Dear colleague,

The planar formula for tip-induced band bending treats the edge of the depletion layer as abrupt. Here I drop that one assumption and work out what changes for your n-Ge surface.

**Premises**

A flat metal tip faces a thick n-type semiconductor across a vacuum gap $s$. The donors have uniform density $N$ and are fully ionised. The surface is unpinned and carries no charge of its own. The carriers obey Boltzmann statistics at temperature $T$ and are in equilibrium with the bulk. I leave out holes at first and bound their contribution at the end.

Let $q$ be the elementary charge, $\varepsilon_s=\varepsilon_r\varepsilon_0$ the absolute permittivity and $V_T=k_BT/q$. The total potential difference $U$, bias plus contact potential, counts as positive when the electrostatic potential of the tip lies below that of the bulk. The bands then bend upward by $q\psi(z)$ at depth $z$, with $\psi(0)=V_s>0$ and $\psi\to0$ in the bulk.

**Where the assumption enters**

With charge density $\rho$, Poisson's equation reads $\varepsilon_s\psi''=\rho$. Multiply it by $\psi'$ and integrate from the field-free bulk to the surface. The space charge per area, $Q=-\varepsilon_s\psi'(0)$, then satisfies

$$Q^2=2qN\varepsilon_s\,g(V_s),\qquad g(V_s)=\frac{1}{qN}\int_0^{V_s}\rho\,d\psi .$$

By Gauss's law the field in the gap has magnitude $Q/\varepsilon_0$. Adding the two potential drops gives

$$U=V_s+b\sqrt{g(V_s)},\qquad b=\frac{s\sqrt{2qN\varepsilon_s}}{\varepsilon_0}. \tag{1}$$

The assumption enters through $g$. An abrupt edge means $\rho=qN$ wherever $\psi>0$, so $g=V_s$. Equation (1) becomes a quadratic in $\sqrt{V_s}$, and its positive root gives the planar formula, which I call $V_0$:

$$V_0(U)=\left[\sqrt{U+b^2/4}-b/2\right]^2 . \tag{2}$$

**The first correction**

Without the assumption, the electron density falls off as $Ne^{-\psi/V_T}$. Hence $\rho=qN(1-e^{-\psi/V_T})$ and

$$g(V_s)=V_s-V_T+V_Te^{-V_s/V_T}. \tag{3}$$

For $V_s\gg V_T$ the last term is exponentially small, and the electron tail subtracts the constant $V_T$ from $g$. Equation (1) is then the same quadratic as before, with $V_s-V_T$ in place of $V_s$ and $U-V_T$ in place of $U$. For $U>V_T$ its solution is

$$V_1=V_T+V_0(U-V_T), \tag{4}$$

where the last term is the function (2) evaluated at $U-V_T$. Since (3) lies between $V_s-V_T$ and $V_s$, and the right side of (1) increases with $V_s$, the solution of (1) with the full $g$ obeys $V_0<V_s<V_1$. The abrupt edge therefore underestimates the band bending.

To expand (4), write (2) as $V_0=U+b^2/2-(b/2)\sqrt{b^2+4U}$, so that $dV_0/dU=1-b/\sqrt{b^2+4U}$. Taylor expansion in $V_T$ gives

$$V_1=V_0+\delta V\left[1+\frac{V_T}{b^2+4U}+\dots\right],\qquad \boxed{\delta V=\frac{b\,V_T}{\sqrt{b^2+4U}}} \tag{5}$$

The first correction $\delta V$ is the thermal voltage multiplied by $1-dV_0/dU$, the share of a small increase in $U$ that falls across the vacuum. It grows with $s\sqrt N$ at fixed $U$ and stays below $V_T$.

**Its size for your sample**

Take $N=$ 10¹⁶ cm$^{-3}$, $T=$ 300 K and the compiled static dielectric constant of Ge, $\varepsilon_r=$ 16.2 (Ioffe Institute). I assume a gap of 1 nm, so the numbers below belong to this model. They follow from $V_T=$ 25.9 mV and $b^2=$ 5.86 mV. The last column comes from solving (1) numerically with the full expression (3).

| $U$ (V) | $V_0$ (mV) | $\delta V$ (mV) | $V_1-V_0$ (mV) | $V_s-V_0$ (mV) |
|---|---|---|---|---|
| 0.05 | 35.6 | 4.36 | 5.12 | 3.84 |
| 0.1 | 78.5 | 3.11 | 3.34 | 3.18 |
| 0.15 | 123.1 | 2.54 | 2.66 | 2.64 |

In the first row $V_0/V_T$ is 1.4, so the condition $V_s\gg V_T$ is not met, and $\delta V$ overshoots the full shift. In the last row $V_0/V_T$ is 4.8, and $\delta V$ accounts for 96 % of the full shift. There the first correction raises the band bending by 2.1 %.

The step from the full expression (3) to the first correction (5) drops the exponential term, which gives $V_1$, and then the higher orders in $V_T$. The plot follows both stages, showing the full shift $V_s-V_0$, its upper bound $V_1-V_0$ and $\delta V$ against $U$ for $N=$ 10¹⁶ cm$^{-3}$, $T=$ 300 K and $s=$ 1 nm. Both approximations overshoot at small $U$; as $U$ grows, the bound closes in on the full shift from above, while $\delta V$ crosses it and runs slightly below.

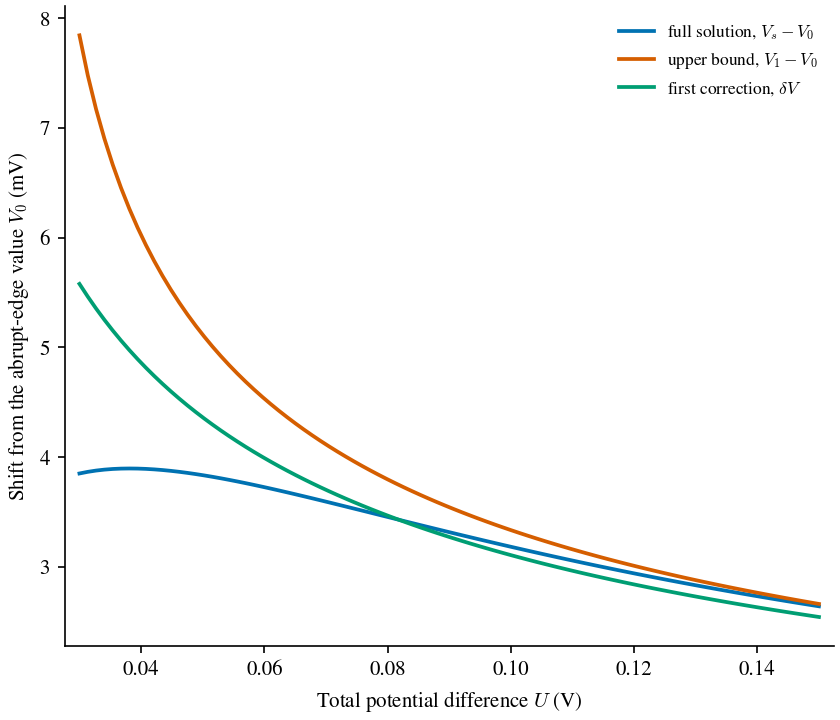

At fixed $U$, what the semiconductor gains the gap loses. In the last row the uncorrected gap voltage $U-V_0$ is 26.9 mV, so the same $\delta V$ lowers the gap field $E=(U-V_s)/s$ by 9.5 %. With the full solution, the electrostatic force per area on the tip, $\varepsilon_0E^2/2$, is 19 % below its abrupt-edge value. The assumption thus matters more for your force signal than for your band bending.

**The holes**

With holes included, the bulk densities obey $n_0-p_0=N$ and $n_0p_0=n_i^2$, where $n_i$ is the intrinsic density. Now $\rho=q(N-n_0e^{-\psi/V_T}+p_0e^{\psi/V_T})$, and integration adds to (3) the term

$$\Delta g=V_T\frac{p_0}{N}\left(e^{u}+e^{-u}-2\right),\qquad u=V_s/V_T .$$

I define the onset of inversion by equal electron and hole densities at the surface, which means $e^u=n_0/n_i$. Below it, $\Delta g<V_T\,n_i/N$.

For $n_i=N_*e^{-E_g/2k_BT}$ I use the compiled gap $E_g=$ 0.66 eV (Wing 2021) and assume $N_*=$ 10¹⁹ cm$^{-3}$ for the geometric mean of the two effective densities of states. The model then has $n_i=$ 2.9 × 10¹³ cm$^{-3}$ and reaches inversion at $V_s=$ 151 mV, above every band bending in the table. Throughout the table, the holes therefore add less than 0.29 % of $V_T$ to $g$. In the last row they lower $V_s$ by 0.0029 mV, less than a hundredth of the 2.54 mV that the first correction adds.

With best regards